## Dielectronic recombination through one KLL resonance: a solvable model

In Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$, speed of light $1/\alpha$), consider the process

$$
\mathrm{C}^{4+}(1s^2\,{}^1S)+e^-\;\to\;\mathrm{C}^{3+}(1s2p^2\,{}^2D)\;\to\;\mathrm{C}^{3+}(1s^22p\,{}^2P)+\gamma .
$$

The nucleus has charge $Z$ and infinite mass; carbon has $Z=6$. All widths $\Gamma$ are full widths at half maximum, in energy units. The resonance strength is $S=\int\sigma\,dE$, with the factor $1/p^2$ in $\sigma$ taken at the resonance momentum $p$.

### One level and two continua

Let $|d\rangle$ be a discrete state of energy $E_d$. It is coupled to an electron continuum $|a,E\rangle$ by a constant $V_a$ and to a photon continuum $|r,E\rangle$ by a constant $V_r$. Both continua are normalised to $\delta(E-E')$ and extend over all energies, and there is no direct coupling between them. Eliminating them gives the self-energy of $|d\rangle$,

$$
\sum_{j=a,r}\int_{-\infty}^{\infty}\frac{|V_j|^2\,dE'}{E-E'+i0}=-\frac{i}{2}\Gamma,\qquad \Gamma_j=2\pi|V_j|^2,\quad \Gamma=\Gamma_a+\Gamma_r ,
$$

where the integral is taken between symmetric limits, so that its principal value vanishes. The transition amplitude is $T_{ra}=V_rV_a^*/(E-E_d+i\Gamma/2)$. With $S_{ra}=-2\pi i\,T_{ra}$,

$$
|S_{ra}|^2=\frac{\Gamma_a\Gamma_r}{(E-E_d)^2+\Gamma^2/4}.
$$

The initial ion has no angular momentum, so the resonance is fed by the partial wave $l=2$, and $\sigma=(\pi/p^2)(2l+1)|S_{ra}|^2$. Here $2l+1=5=g_d/(2g_i)$, with $g_d=10$ for the ${}^2D$ term and $g_i=1$ for the ion. The Lorentzian integrates to $2\pi/\Gamma$. With $\hbar$ restored,

$$
S=\frac{\pi^2\hbar^2}{p^2}\,\frac{g_d}{g_i}\,\frac{\Gamma_a\Gamma_r}{\Gamma}.
$$

### Hydrogenic input

The model takes $E_d$, $\Gamma_a$ and $\Gamma_r$ at leading order in $1/Z$, without relativistic corrections. The orbitals are those of the bare nucleus, and electron repulsion enters as the coupling that ejects an electron. The $1s2p^2\,{}^2D$ term is the one even ${}^2D$ term with a single $1s$ electron and two $n=2$ electrons, so it does not mix within this degenerate set.

**Energy.** The energies of $1s2p^2$ and $1s^2$ are $-3Z^2/4$ and $-Z^2$. Hence

$$
E_d=\frac{Z^2}{4},\qquad p^2=\frac{Z^2}{2}.
$$

**Radiative width.** The component with $M_L=2$ and spin up is the determinant $|1s{\uparrow}\,2p_1{\uparrow}\,2p_1{\downarrow}|$. The vacancy is $1s{\downarrow}$, so the electron $2p_1{\downarrow}$ alone can fill it by an electric dipole transition. The width is that of the hydrogenic $2p\to1s$ line, with photon energy $3Z^2/8$:

$$
\Gamma_r=\frac43\alpha^3\left(\frac{3Z^2}{8}\right)^3|\langle1s|\mathbf r|2p\rangle|^2=\rho Z^4,\qquad \rho=\left(\frac23\right)^8\alpha^3 .
$$

**Autoionisation width.** The final determinant is $|1s{\uparrow}\,1s{\downarrow}\,\varepsilon d_2{\uparrow}|$. Spin removes the exchange term, and the $2p_1\to1s$ transition selects the dipole term of $1/r_{12}$. Up to a phase the amplitude is $\sqrt{2/15}\,R$, where

$$
R=\int_0^\infty\!\!\int_0^\infty P_{\varepsilon d}(r_1)P_{1s}(r_2)\frac{r_<}{r_>^2}P_{2p}(r_1)P_{2p}(r_2)\,dr_1dr_2,\qquad \Gamma_a=\frac{4\pi}{15}R^2 .
$$

Set $x=Zr$ and $\kappa=p/Z=1/\sqrt2$. The energy-normalised continuum function is $P_{\varepsilon d}=Z^{-1/2}\sqrt{2/(\pi\kappa)}\,F(x)$, where $F$ has unit amplitude at infinity and obeys

$$
F''+\left(\kappa^2+\frac2x-\frac6{x^2}\right)F=0 .
$$

All powers of $Z$ cancel in $R$, so $\Gamma_a\propto Z^0$.

### The radial integral in closed form

With $q=3/2$, integration over the second electron gives

$$
R=\frac1{12}\sqrt{\frac{2}{\pi\kappa}}\int_0^\infty F(x)\left[\frac{24}{q^5}e^{-x/2}-e^{-2x}\left(\frac{3x^3}{q^2}+\frac{12x^2}{q^3}+\frac{24x}{q^4}+\frac{24}{q^5}\right)\right]dx .
$$

Define $J_n(\beta)=\int_0^\infty F\,x^ne^{-\beta x}dx$. Multiplying the radial equation by $x^ne^{-\beta x}$ and integrating by parts twice yields, for $n\ge2$,

$$
[n(n-1)-6]J_{n-2}=(2n\beta-2)J_{n-1}-(\beta^2+\kappa^2)J_n .
$$

For $n=3$ the left side vanishes. Since $J_3=-dJ_2/d\beta$, this is a first-order equation for $J_2$. Let $F\to C\kappa^3x^3$ at small $x$, which fixes $J_2\to120\,C\kappa^3\beta^{-6}$ at large $\beta$. The solution is

$$
J_2(\beta)=\frac{120\,C\kappa^3}{(\beta^2+\kappa^2)^3}\exp\left(-\frac2\kappa\arctan\frac\kappa\beta\right).
$$

The recurrence also gives

- $J_0(1/2)=\tfrac{3}{16}J_2(1/2)$,
- $J_0(2)=\tfrac98J_2(2)-\tfrac32J_1(2)$,
- $J_3(2)=\tfrac{20}{9}J_2(2)$.

On insertion $J_1(2)$ cancels, and the integral becomes $\tfrac{16}{27}[J_2(1/2)-17J_2(2)]$. The normalisation of the Coulomb function is

$$
C^2=\left[\frac{4e^{\pi/(2\kappa)}|\Gamma(3+i/\kappa)|}{5!}\right]^2=\frac{\sqrt2\,\pi}{25\,(1-e^{-2\sqrt2\pi})},
$$

where $\Gamma(\cdot)$ is the gamma function. Therefore

$$
\Gamma_a=\frac{4\pi}{15}\,\frac{2^9}{3^6}\,\frac{D^2}{1-e^{-2\sqrt2\pi}},
$$

$$
D=\left(\frac43\right)^3e^{-2\sqrt2\arctan\sqrt2}-17\left(\frac29\right)^3e^{-2\sqrt2\arctan[1/(2\sqrt2)]}.
$$

Numerically, $D=$ 0.0876 and $\Gamma_a=$ 0.00452 hartree, or 123 meV.

### The strength as a function of nuclear charge

Insert $p^2=Z^2/2$, $g_d/g_i=10$ and the two widths:

$$
S=\frac{20\pi^2}{Z^2}\,\frac{\Gamma_a\rho Z^4}{\Gamma_a+\rho Z^4}=\frac1{aZ^2+bZ^{-2}},\qquad a=\frac1{20\pi^2\Gamma_a},\quad b=\frac1{20\pi^2\rho}.
$$

The limits of $S$ are

$$
S\to\frac{Z^2}{b}\quad(\rho Z^4\ll\Gamma_a),\qquad S\to\frac1{aZ^2}\quad(\rho Z^4\gg\Gamma_a).
$$

The first contains $\rho$ but not $\Gamma_a$; the second contains $\Gamma_a$ but not $\rho$. The denominator is smallest at $Z_*=(b/a)^{1/4}=$ 23.4, where $\Gamma_a=\Gamma_r$ and $S$, as a function of continuous $Z$, has its maximum.

The strength rises along the limit $Z^2/b$, turns over, and falls towards $1/(aZ^2)$; the two limits cross at $Z_*$, where $S$ is half their common value. Plotted are the full $S$ and both limits against $Z$ on logarithmic axes, with $\Gamma_a=$ 123 meV and $\rho$ held fixed.

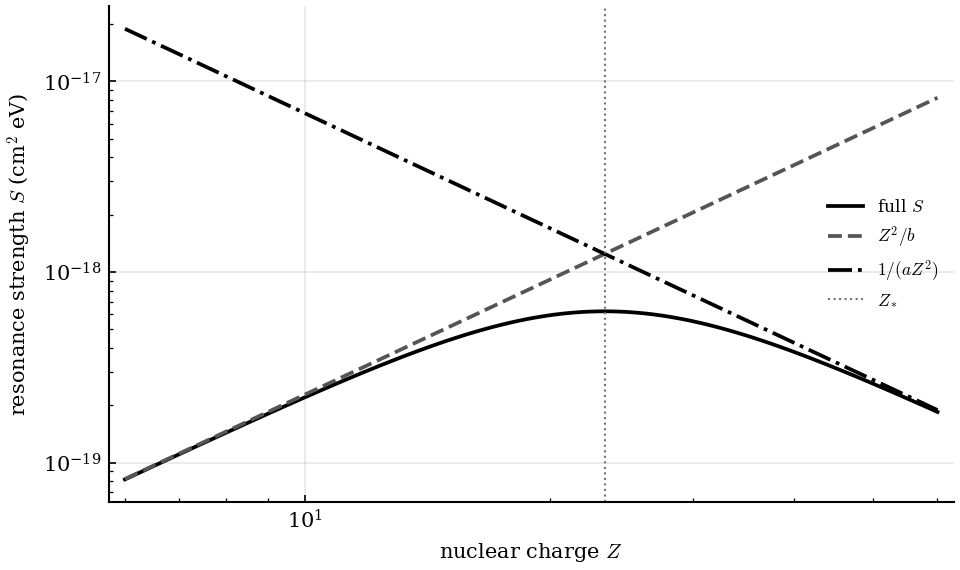

For $\mathrm C^{4+}$ the model gives:

- resonance energy $E_d=$ 245 eV;
- radiative width $\Gamma_r=$ 0.535 meV;
- ratio $\Gamma/E_d=$ 5.04 × 10⁻⁴;
- strength $S=$ 8.17 × 10⁻²⁰ cm² eV.

The same model evaluated along the two-electron sequence gives the following values.

| $Z$ | $\Gamma_r/\Gamma_a$ | $\Gamma_r/\Gamma$ | $S$ (cm² eV) |
|---|---|---|---|
| 6 | 0.00435 | 0.00433 | 8.17 × 10⁻²⁰ |
| 12 | 0.0696 | 0.0650 | 3.07 × 10⁻¹⁹ |
| 24 | 1.11 | 0.527 | 6.22 × 10⁻¹⁹ |
| 48 | 17.8 | 0.947 | 2.79 × 10⁻¹⁹ |

The third column also measures sensitivity. At fixed $p$ and $\Gamma_r$,

$$
\frac{\partial\ln S}{\partial\ln\Gamma_a}=\frac{\Gamma_r}{\Gamma}.
$$

To first order, a small relative change of $\Gamma_a$ thus reaches the strength of the carbon resonance multiplied by 0.00433; at $Z=$ 48 the multiplier is 0.947.

### Size of the Breit amplitude

The frequency-independent Breit interaction, reduced to Pauli form, consists of two-electron terms with prefactor $\alpha^2$ and degree $-3$ in length, a momentum counting as degree $-1$. The Coulomb repulsion has degree $-1$. With $r=x/Z$, the ratio of their amplitudes between the same hydrogenic states is therefore a pure number times $(Z\alpha)^2$, provided the Coulomb amplitude is nonzero.

One part of this number follows in closed form. The spin-spin contact term is

$$
H_c=-\frac{8\pi\alpha^2}{3}\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r_{12}).
$$

The two $2p$ electrons form a singlet, for which $\mathbf s_1\cdot\mathbf s_2=-3/4$, so $H_c$ acts as $2\pi\alpha^2\delta(\mathbf r_{12})$. Its angular integral is $3/(4\pi)$ times the Coulomb factor $\sqrt{2/15}$, and its radial integral is $Z^2\sqrt{2/(\pi\kappa)}\,J_3(2)/12$. The ratio of the contact amplitude to the Coulomb amplitude is

$$
\zeta=\frac{\tfrac32J_3(2)}{\tfrac{16}{27}[J_2(1/2)-17J_2(2)]}(Z\alpha)^2
=\frac{45}{8D}\left(\frac29\right)^3e^{-2\sqrt2\arctan[1/(2\sqrt2)]}(Z\alpha)^2 .
$$

The coefficient of $(Z\alpha)^2$ is 0.269. It belongs to the contact term. The orbit-orbit and spin-other-orbit terms have the same scaling; the tensor spin-spin term, being of rank 2 in spin, vanishes between doublets.

To first order, the contact amplitude changes $\Gamma_a$ by the relative amount $2\zeta$; at fixed $p$ and $\Gamma_r$, this changes $S$ by the relative amount $2\zeta\,\Gamma_r/\Gamma$. The latter is 4.47 × 10⁻⁶ for carbon and 0.0626 at $Z=$ 48. Two factors produce the growth: the amplitude ratio rises as $Z^2$, and the strength passes from measuring $\Gamma_r$ to measuring $\Gamma_a$.

One-electron relativistic corrections enter at the same order. The kinetic term $-\alpha^2\mathbf p^4/8$, for example, scales as $\alpha^2Z^4$ against orbital energies of order $Z^2$. Extracting the Breit contribution from $S$ therefore requires the Coulomb amplitude and the resonance momentum with their own corrections of relative order $(Z\alpha)^2$.